# Melt radius of a self-heated hemispherical mushroom cell, and its inversion

## Premises and result

A model Ge2Sb2Te5 mushroom cell is treated as a half-space of phase-change material with a small hemispherical contact of radius $a$ at its flat face. The following premises hold throughout.

- The current $I$ leaves the contact radially and is collected by a distant electrode. The flat face carries neither current nor heat.
- The contact surface $r=a$ is thermally insulating. Far away the temperature is the ambient value $T_0$.
- The resistivity $\rho$ and the thermal conductivity $k$ are constants and have the same values in the solid and in the melt.
- Joule heating is the sole heat source, and the state is steady.
- Melting occurs at one temperature, $T_0+\Delta T$, at every radius.

**Melting current.** Melting starts at the contact when the current reaches

$$I_m = 2\pi a\sqrt{\frac{2k\,\Delta T}{\rho}} .\tag{1}$$

**Melt radius.** For $I\ge I_m$ the melt fills the shell from $r=a$ to

$$r_m=\frac{a}{1-s},\qquad s=\sqrt{1-\left(\frac{I_m}{I}\right)^2}.\tag{2}$$

**Inversion.** Let $V$ be the voltage between the contact surface and the distant electrode at current $I$. Readings of $I_m$, $I$, $r_m$ and $V$, together with $\Delta T$, determine the three parameters of the cell:

$$a=r_m(1-s),\qquad \rho=\frac{2\pi a V}{I},\qquad k=\frac{V I_m^2}{4\pi a I\,\Delta T}.\tag{3}$$

## Problem

The readings below are made for the exercise and rounded as data are. Each is followed by its standard uncertainty, and all errors are taken as independent.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Melting current $I_m$ | 0.60 mA | 0.01 mA |
| Operating current $I$ | 0.78 mA | 0.005 mA |
| Melt radius $r_m$ at $I$ | 44 nm | 1 nm |
| Voltage $V$ at $I$ | 0.156 V | 0.002 V |

The cell is thus driven at 1.3 times its melting current. The temperature rise to melting is an assumed parameter, $\Delta T=$ 600 K, with an assumed standard uncertainty of 10 K.

A further reading is held back from the inference: at a second current $I_2=$ 0.90 mA, with standard uncertainty 0.005 mA, the melt radius is 62 nm, with standard uncertainty 1 nm.

Find $a$, $\rho$ and $k$ with their standard uncertainties, and decide whether the reading held back is compatible with them.

## Answer

The current ratio gives $s=$ 0.639. Equations (3) then yield

- contact radius $a=$ 15.9 nm, standard uncertainty 0.81 nm;
- resistivity $\rho=$ 20.0 Ω µm, standard uncertainty 1.1 Ω µm;
- thermal conductivity $k=$ 0.601 W/(m K), standard uncertainty 0.020 W/(m K).

These values belong to the model cell and are not properties of the compound. The second reading is compatible with them: it differs from the predicted melt radius by less than the standard uncertainty of the difference.

## Proof of the melting current and the melt radius

**Temperature profile.** The current crosses a hemisphere of area $2\pi r^2$, so the current density is $I/(2\pi r^2)$ and the heat released per unit volume is $\rho I^2/(4\pi^2r^4)$. The steady heat equation is

$$\frac{k}{r^2}\frac{d}{dr}\left(r^2\frac{dT}{dr}\right)=-\frac{\rho I^2}{4\pi^2r^4}.$$

Multiply by $r^2/k$ and integrate from $a$, where insulation requires $dT/dr=0$:

$$r^2\frac{dT}{dr}=-\frac{\rho I^2}{4\pi^2k}\left(\frac1a-\frac1r\right).\tag{4}$$

The right side is negative for $r>a$. The temperature therefore falls steadily outwards, the contact is the hottest place, and each temperature between $T_0$ and the contact temperature occurs at one radius.

Division by $r^2$ and integration from $r$ to infinity, where $T=T_0$, give

$$T(r)-T_0=\frac{\rho I^2}{4\pi^2k}\left(\frac{1}{ar}-\frac{1}{2r^2}\right).\tag{5}$$

**Onset.** At $r=a$ the bracket equals $1/(2a^2)$, so the contact temperature rise is $\rho I^2/(8\pi^2ka^2)$. Setting this equal to $\Delta T$ and solving for the current gives (1).

**Melt isotherm.** Put $T(r_m)-T_0=\Delta T$ in (5) and use (1) to eliminate $\rho/k$. With $x=a/r_m$ the condition becomes

$$\left(\frac{I_m}{I}\right)^2=2x-x^2=1-(1-x)^2 .$$

Hence $1-x=\pm s$. Since $r_m\ge a$ requires $x\le1$, the positive sign applies, and $x=1-s$ is (2).

The melt boundary is at rest in the steady state, so no latent heat is released or absorbed there and the heat flux is continuous across it. Because $k$ and $\rho$ are the same on both sides, (5) holds through the boundary without change.

## Proof of the inversion

The first equation in (3) is (2) solved for $a$. It needs the two currents through their ratio alone, so a common scale error in both currents leaves $a$ unchanged.

The voltage is the integral of the electric field $\rho I/(2\pi r^2)$ from the contact outwards:

$$V=\int_a^\infty\frac{\rho I}{2\pi r^2}\,dr=\frac{\rho I}{2\pi a}.$$

Solving for $\rho$ gives the second equation. Solving (1) for the conductivity gives $k=\rho I_m^2/(8\pi^2a^2\Delta T)$, and insertion of $\rho$ gives the third.

Multiplication of the last two equations in (3) removes the contact radius:

$$k\rho=\frac{1}{2\Delta T}\left(\frac{V I_m}{I}\right)^2.\tag{6}$$

The product $k\rho$ is therefore independent of the melt-radius reading. An error in $r_m$ moves $k$ and $\rho$ by opposite relative amounts to first order.

## Propagation of errors

**Contact radius.** Write $\delta_X$ for the relative error of a quantity $X$, and let $q=I_m/I$, so that $s^2=1-q^2$. Differentiation gives $s\,ds=-q\,dq=-q^2\delta_q$. From $a=r_m(1-s)$ it follows to first order that

$$\delta_a=\delta_{r_m}-\frac{ds}{1-s}=\delta_{r_m}+\frac{q^2}{s(1-s)}\,\delta_q .$$

Because $q^2=(1-s)(1+s)$, the factor of $\delta_q$ is $1+1/s$. With $\delta_q=\delta_{I_m}-\delta_I$,

$$\delta_a=\delta_{r_m}+\left(1+\frac1s\right)(\delta_{I_m}-\delta_I).\tag{7}$$

**Resistivity and conductivity.** The other two equations in (3) give

$$\delta_\rho=\delta_a+\delta_V-\delta_I,\qquad \delta_k=\delta_V+2\delta_{I_m}-\delta_I-\delta_{\Delta T}-\delta_a .$$

Insertion of (7) produces the coefficients of the independent errors:

| | $\delta_{r_m}$ | $\delta_{I_m}$ | $\delta_I$ | $\delta_V$ | $\delta_{\Delta T}$ |
|---|---|---|---|---|---|
| $\delta_a$ | $1$ | $1+1/s$ | $-(1+1/s)$ | $0$ | $0$ |
| $\delta_\rho$ | $1$ | $1+1/s$ | $-(2+1/s)$ | $1$ | $0$ |
| $\delta_k$ | $-1$ | $1-1/s$ | $1/s$ | $1$ | $-1$ |

For independent errors, the relative variance of each parameter is the sum of the squared coefficients in its row, each multiplied by the squared relative uncertainty $u^2$ of its column. For the contact radius this reads

$$u_a^2=u_{r_m}^2+\left(1+\frac1s\right)^2\left(u_{I_m}^2+u_I^2\right).$$

The relative standard uncertainties are 5.1 percent for $a$, 5.5 percent for $\rho$ and 3.4 percent for $k$.

**Where the errors come from.** At the operating point $1+1/s=$ 2.57. The melting current contributes 4.3 percent to the uncertainty of $a$, the melt radius 2.3 percent and the operating current 1.6 percent, to be added in squares. The melting current is the largest of the three sources.

In $k$ the same error enters with the coefficient $1-1/s=$ −0.565. The direct dependence on $I_m^2$ partly cancels the dependence through $a$. This lowers the uncertainty of $k$, which has a smaller relative uncertainty than $\rho$ here, although it also carries the uncertainty of $\Delta T$.

As $I$ approaches $I_m$ from above, $s$ tends to zero and the coefficient $1+1/s$ grows without bound. As $I/I_m$ grows without bound, $s$ tends to 1 and the coefficient tends to 2.

**Size of the first-order step.** Raising $I_m$ by one standard uncertainty and evaluating $a=r_m(1-s)$ afresh changes $a$ by 4.36 percent. Equation (7) gives 4.28 percent. The difference is less than a tenth of the first-order change.

**Correlation.** The inferred $\rho$ and $k$ share their data. Their relative covariance is the sum of products of the coefficients in the two rows, each weighted by the squared uncertainty of its column:

$$c_{\rho k}=-u_{r_m}^2+\left(1-\frac1{s^2}\right)u_{I_m}^2-\frac1s\left(2+\frac1s\right)u_I^2+u_V^2 .$$

The correlation coefficient $c_{\rho k}/(u_\rho u_k)$ is −0.53. It is negative, so the relative uncertainty of the product $k\rho$ is smaller than it would be for independent $k$ and $\rho$. From (6) it is

$$u_{k\rho}=\sqrt{4\left(u_V^2+u_{I_m}^2+u_I^2\right)+u_{\Delta T}^2},$$

which equals 4.7 percent. The same value follows from $u_\rho^2+u_k^2+2c_{\rho k}$.

## Test with the reading held back

Let $s_2=\sqrt{1-(I_m/I_2)^2}$. Equation (2), applied at both currents, predicts the second melt radius as

$$r_2=r_m\,\frac{1-s}{1-s_2}.$$

The prediction is 62.4 nm. Its error follows from (7) and from the same differentiation of $1-s_2$:

$$\delta_{r_2}=\delta_{r_m}+\left(\frac1s-\frac1{s_2}\right)\delta_{I_m}-\left(1+\frac1s\right)\delta_I+\left(1+\frac1{s_2}\right)\delta_{I_2}.$$

The error of the melting current now enters with the coefficient 0.223, in place of 2.57 for $a$, because it shifts both melt radii in the same direction.

Adding the variances of prediction and reading gives a standard uncertainty of 2.2 nm for their difference. The difference itself has the magnitude 0.38 nm, which is smaller. The second reading is thus compatible with the model and with the inferred $a$. It contains neither $V$ nor $\Delta T$, so it does not test $\rho$ and $k$ separately.

What current carries the melt out to a given radius, and does the reading held back follow the same relation? The curve is equation (2) solved for $I$, with $a=$ 15.9 nm and $I_m=$ 0.60 mA held fixed. It leaves the melting current with zero slope at the contact and then rises; it passes through the reading used for $a$ by construction, and the reading held back lies close to it.

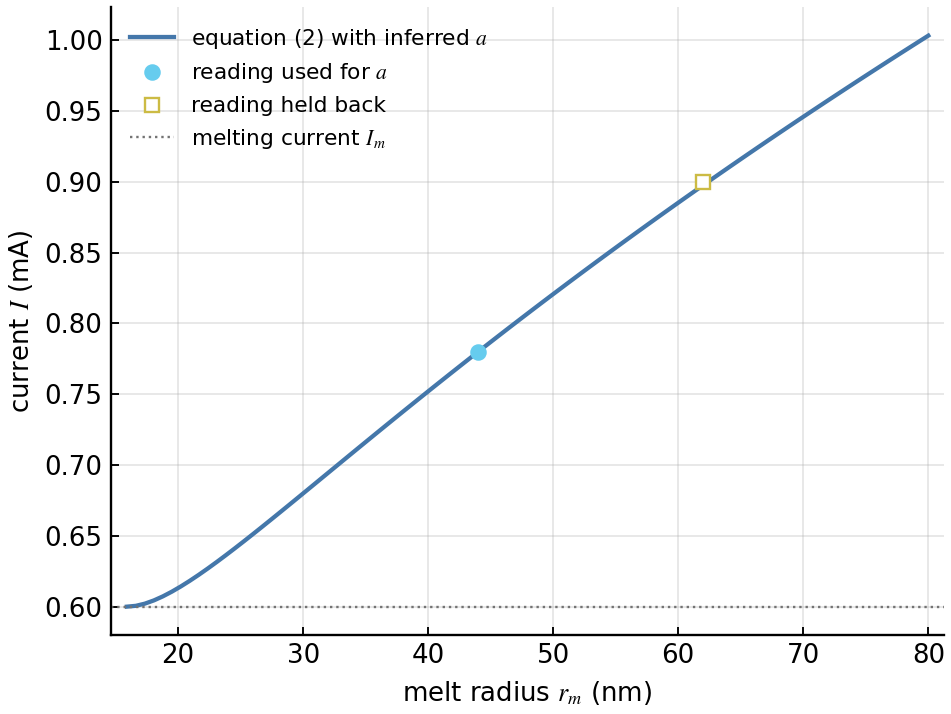

